# Drift suppression by a parallel projection liner

**Claim.** An amorphous resistance $R_a\propto t^{\nu}$ lies in parallel with a constant liner resistance $R_l$. The instantaneous drift exponent of the pair is

$$\nu_{\rm eff}=\nu\,\frac{R_l}{R_a+R_l},$$

and it tends to zero as $R_a/R_l\to\infty$.

## Premises and conventions

**Geometry.** A flat phase-change bridge of length $L$ and width $w$ lies on a liner of the same length and width. Current flows along the length. An amorphous segment of length $L_a<L$ fills the whole cross-section of the phase-change layer. The rest of that layer is crystalline.

**P1, conduction.** Each region is uniform and ohmic at the read voltage. Reading leaves the state unchanged. The outer walls pass no current.

**P2, equipotential planes.** The two contact planes and the two end planes of the amorphous segment are equipotentials. Each plane cuts through both the phase-change layer and the liner.

**P3, drift.** At fixed temperature, for times $t\ge t_1>0$ after the amorphising pulse,

$$R_a(t)=R_a(t_1)\left(\frac{t}{t_1}\right)^{\nu},\qquad \nu>0 \text{ constant}. \tag{1}$$

**P4, constant parts.** The liner and the crystalline phase have resistances independent of time. All dimensions are fixed.

**Sheet resistance.** A layer of resistivity $\rho$ and thickness $d$ has $r=\rho/d$. A length $\ell$ of it has resistance $r\ell/w$. Subscripts $a$, $c$, $l$ denote amorphous, crystalline and liner.

**Drift exponent.** For any resistance $R(t)$ the instantaneous exponent is

$$\frac{d\ln R}{d\ln t}=\frac{t}{R}\frac{dR}{dt}. \tag{2}$$

Applied to (1), this definition returns $\nu$.

## 1. Why the two layers are in parallel

Let the segment occupy $0<z<L_a$, with potential $V$ at $z=0$ and zero at $z=L_a$. Try the same linear potential in both layers:

$$\phi(z)=V\left(1-\frac{z}{L_a}\right).$$

Check the conditions:

- Inside each uniform layer, $\nabla^2\phi=0$, so current is conserved.
- The field points along $z$, so no current crosses the outer walls.
- The potentials on the two sides of the layer interface agree, so no current crosses the interface, whatever its contact resistance.

The solution is unique. The difference of two solutions vanishes on both end planes and carries no current through the walls. Its electrical input power is therefore zero. That power equals the sum of the non-negative dissipations in the layers and at the interface, so each of them vanishes. The difference is then constant in each layer, and the end planes set the constant to zero.

The currents in the two layers are thus $V/R_a$ and $V/R_l$, with

$$R_a=\frac{r_aL_a}{w},\qquad R_l=\frac{r_lL_a}{w}. \tag{3}$$

Here $R_l$ belongs to the part of the liner beside the amorphous segment, not to the whole liner. Adding the currents gives the resistance of the pair:

$$\frac1{R_p}=\frac1{R_a}+\frac1{R_l},\qquad R_p=\frac{R_aR_l}{R_a+R_l}. \tag{4}$$

## 2. The instantaneous exponent

Take the logarithm of (4), with all resistances measured in one fixed unit:

$$\ln R_p=\ln R_a+\ln R_l-\ln(R_a+R_l).$$

Differentiate with respect to $\ln t$. By P4, $R_l$ contributes no derivative. By (1), $dR_a/d\ln t=\nu R_a$. Hence

$$\nu_{\rm eff}\equiv\frac{d\ln R_p}{d\ln t}
=\nu-\frac{\nu R_a}{R_a+R_l}
=\nu\,\frac{R_l}{R_a+R_l}. \tag{5}$$

**Current form.** The fraction of the segment current carried by the amorphous layer is

$$\frac{I_a}{I}=\frac{V/R_a}{V/R_a+V/R_l}=\frac{R_l}{R_a+R_l}.$$

So $\nu_{\rm eff}=\nu I_a/I$. The liner lowers the exponent by diverting current from the drifting layer.

**Ratio form.** Define

$$x(t)=\frac{R_a(t)}{R_l}=\frac{r_a(t)}{r_l}.$$

The second equality follows from (3). Then

$$\nu_{\rm eff}=\frac{\nu}{1+x}. \tag{6}$$

Both $L_a$ and $w$ cancel. Segments of different programmed length have the same $\nu_{\rm eff}$ if their $r_a$, $r_l$ and $\nu$ agree.

## 3. Limits

For $x\to0$, equation (6) gives $\nu_{\rm eff}\to\nu$: the amorphous layer carries the current. For $x=1$ the exponent is halved. For $x\to\infty$, $\nu_{\rm eff}\to0$: the liner carries the current.

The approach to zero follows from

$$\frac{\nu}{1+x}<\frac{\nu}{x}. \tag{7}$$

The right side exceeds the left by the relative amount

$$\frac{\nu/x}{\nu/(1+x)}-1=\frac1x .$$

This also tends to zero, so the leading form at large $x$ is $\nu_{\rm eff}\simeq\nu R_l/R_a$.

The resistance ratio $x=R_a/R_l$ is varied in the plot, which shows $\nu_{\rm eff}/\nu$ from (6) together with its limiting forms, 1 for $x<1$ and $1/x$ for $x>1$. The full result stays below both forms and departs from them most, by a factor of 2, at $x=1$, where they meet. Beyond this crossover it approaches the $1/x$ line.

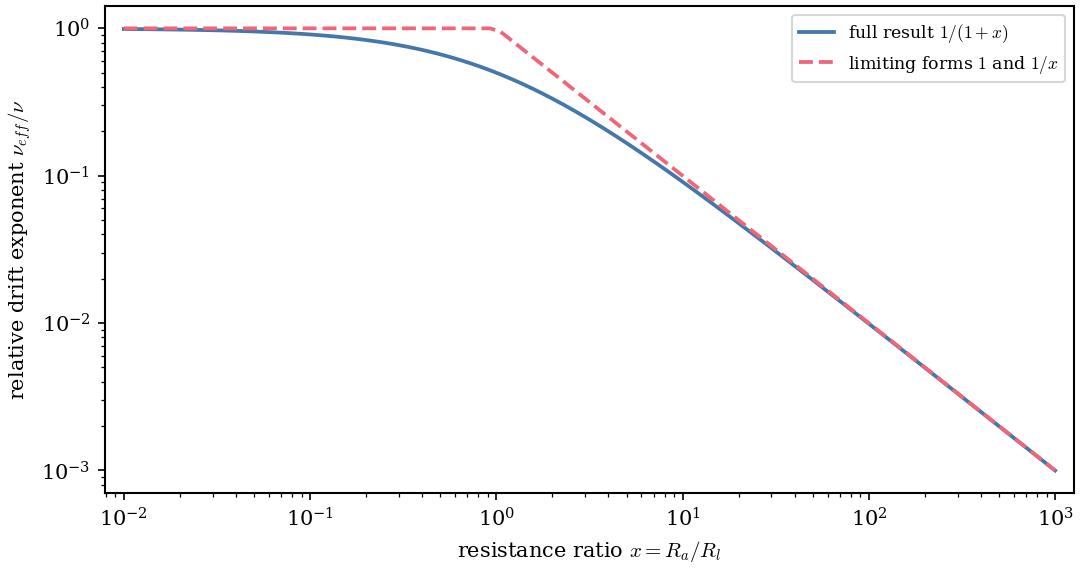

To reach a target suppression $s=\nu_{\rm eff}/\nu$ with $0<s<1$, solve (6) for $x$ and use $x=r_a/r_l$:

$$x=\frac{1-s}{s},\qquad r_l=\frac{s}{1-s}\,r_a. \tag{8}$$

## 4. The exponent changes with time

The ratio inherits the drift law:

$$x(t)=x(t_1)\left(\frac{t}{t_1}\right)^\nu,\qquad \frac{dx}{d\ln t}=\nu x .$$

Differentiating (6) gives

$$\frac{d\nu_{\rm eff}}{d\ln t}
=-\frac{\nu^2x}{(1+x)^2}
=-\nu_{\rm eff}(\nu-\nu_{\rm eff})<0. \tag{9}$$

The exponent falls as the amorphous layer drifts. The pair therefore does not follow a power law with constant exponent, and a single value of $\nu_{\rm eff}$ must be quoted with its time.

## 5. Drift over a finite interval

Write $x_1=x(t_1)$ and $x_2=x(t_2)$, with $t_2>t_1$. From (4), $R_p=R_l\,x/(1+x)$. Therefore

$$\frac{R_p(t_2)}{R_p(t_1)}=\frac{x_2}{x_1}\,\frac{1+x_1}{1+x_2}. \tag{10}$$

The mean exponent over the interval is the average of $\nu_{\rm eff}$ over $\ln t$:

$$\bar\nu=\frac{\ln[R_p(t_2)/R_p(t_1)]}{\ln(t_2/t_1)}
=\nu-\frac{\ln[(1+x_2)/(1+x_1)]}{\ln(t_2/t_1)}. \tag{11}$$

The second form uses $x_2/x_1=(t_2/t_1)^\nu$. Since $\nu_{\rm eff}$ decreases by (9),

$$\nu_{\rm eff}(t_2)<\bar\nu<\nu_{\rm eff}(t_1).$$

The total rise is bounded as well. Because $x_2/(1+x_2)<1$, equation (10) gives

$$\frac{R_p(t_2)}{R_p(t_1)}<\frac{1+x_1}{x_1}=1+\frac1{x_1}. \tag{12}$$

This bound does not contain $t_2$. It holds for as long as P3 and P4 hold.

## 6. The crystalline remainder in series

The argument of Section 1 applies to each crystalline part of the bridge. There the phase-change layer and the liner act together as one sheet:

$$r_{cl}=\frac{r_cr_l}{r_c+r_l}.$$

The total current is the same through every equipotential plane, so the parts add in series:

$$R_{\rm cell}=R_s+R_p,\qquad R_s=r_{cl}\frac{L-L_a}{w}. \tag{13}$$

By P4, $R_s$ is constant. Apply (2), with $dR_p/d\ln t=\nu_{\rm eff}R_p$:

$$\nu_{\rm cell}=\frac{1}{R_s+R_p}\frac{dR_p}{d\ln t}
=\nu\,\frac{R_l}{R_a+R_l}\,\frac{R_p}{R_s+R_p}. \tag{14}$$

The last factor is less than 1 for $R_s>0$ and equals 1 for $R_s=0$. A constant series resistance dilutes the relative drift further. Its factor depends on $L_a$, so the length independence of (6) does not carry over to $\nu_{\rm cell}$.

Bound (12) does carry over. Adding the same positive $R_s$ to the numerator and denominator of a ratio greater than 1 lowers the ratio:

$$\frac{R_{\rm cell}(t_2)}{R_{\rm cell}(t_1)}<\frac{R_p(t_2)}{R_p(t_1)}<1+\frac1{x_1}. \tag{15}$$

## 7. The price in resistance contrast

Define the contrast $M$ as the resistance of the cell with its amorphous segment divided by that of the fully crystalline cell. Take $r_a>r_c$, and evaluate $r_a$ at the read time.

**Without liner.** The same bridge has

$$M_0=\frac{r_aL_a+r_c(L-L_a)}{r_cL},\qquad
M_0-1=\frac{L_a}{L}\left(\frac{r_a}{r_c}-1\right). \tag{16}$$

**With liner.** Replace $r_a$ by $r_{al}=r_ar_l/(r_a+r_l)$ and $r_c$ by $r_{cl}$:

$$M-1=\frac{L_a}{L}\left(\frac{r_{al}}{r_{cl}}-1\right). \tag{17}$$

Work out the bracket:

$$\frac{r_{al}}{r_{cl}}-1
=\frac{r_a(r_c+r_l)}{r_c(r_a+r_l)}-1
=\frac{r_l(r_a-r_c)}{r_c(r_a+r_l)}
=\frac{r_l}{r_a+r_l}\left(\frac{r_a}{r_c}-1\right).$$

The prefactor is $\nu_{\rm eff}/\nu$. Dividing (17) by (16) gives

$$\frac{M-1}{M_0-1}=\frac{\nu_{\rm eff}}{\nu}. \tag{18}$$

The liner reduces the excess contrast by the same factor as the exponent of the segment. If a design demands $M\ge M_{\min}$ at the read time, then

$$\nu_{\rm eff}\ge\nu\,\frac{M_{\min}-1}{M_0-1}.$$

For fixed $r_a$, $r_c$, $L_a/L$ and $\nu$, lower drift in the segment is bought with lower contrast.

## 8. Numerical illustration: Sb-based bridge with a TaN liner

Treat a model cell of this kind.

**Given geometry and times.** $L=$ 200 nm, $L_a=$ 50 nm, $w=$ 100 nm, $t_1=$ 1 s, $t_2=$ 10⁶ s.

**Assumed parameters.**

- Drift exponent of the amorphous phase: $\nu=$ 0.1.
- Amorphous sheet resistance at $t_1$: $r_a=$ 2 × 10⁷ Ω.
- Liner sheet resistance: $r_l=$ 10⁶ Ω.
- Crystalline sheet resistance: $r_c=$ 2 × 10³ Ω.

The results below belong to this model, not to measured Sb or TaN films.

**Step 1: the segment at $t_1$.** Equation (3) gives $R_a=$ 1.00 × 10⁷ Ω and $R_l=$ 5.00 × 10⁵ Ω, so $x_1=$ 20. Equation (5) gives $\nu_{\rm eff}(t_1)=$ 0.00476.

**Step 2: the series part.** Equation (13) gives $R_s=$ 2990 Ω.

**Step 3: both times.** Equations (1), (4), (5), (13) and (14) give:

| Quantity | at $t_1$ | at $t_2$ |
|---|---|---|
| $R_a$ (Ω) | 1.00 × 10⁷ | 3.98 × 10⁷ |
| $R_p$ (Ω) | 4.76 × 10⁵ | 4.94 × 10⁵ |
| $R_{\rm cell}$ (Ω) | 4.79 × 10⁵ | 4.97 × 10⁵ |
| $\nu_{\rm eff}$ | 0.00476 | 0.00124 |
| $\nu_{\rm cell}$ | 0.00473 | 0.00123 |

**Step 4: the interval.** Between $t_1$ and $t_2$ the amorphous resistance grows by the factor 3.98. The cell resistance rises by 3.67 %, below the bound of 5 % from (15). The mean exponent of the segment from (11) is $\bar\nu=$ 0.00263, between its two instantaneous values.

**Step 5: the price.** At $t_1$ the contrast is $M_0=$ 2500 without the liner and $M=$ 120 with it. The ratio of excess contrasts is 0.0476, equal to $\nu_{\rm eff}(t_1)/\nu$ as (18) requires.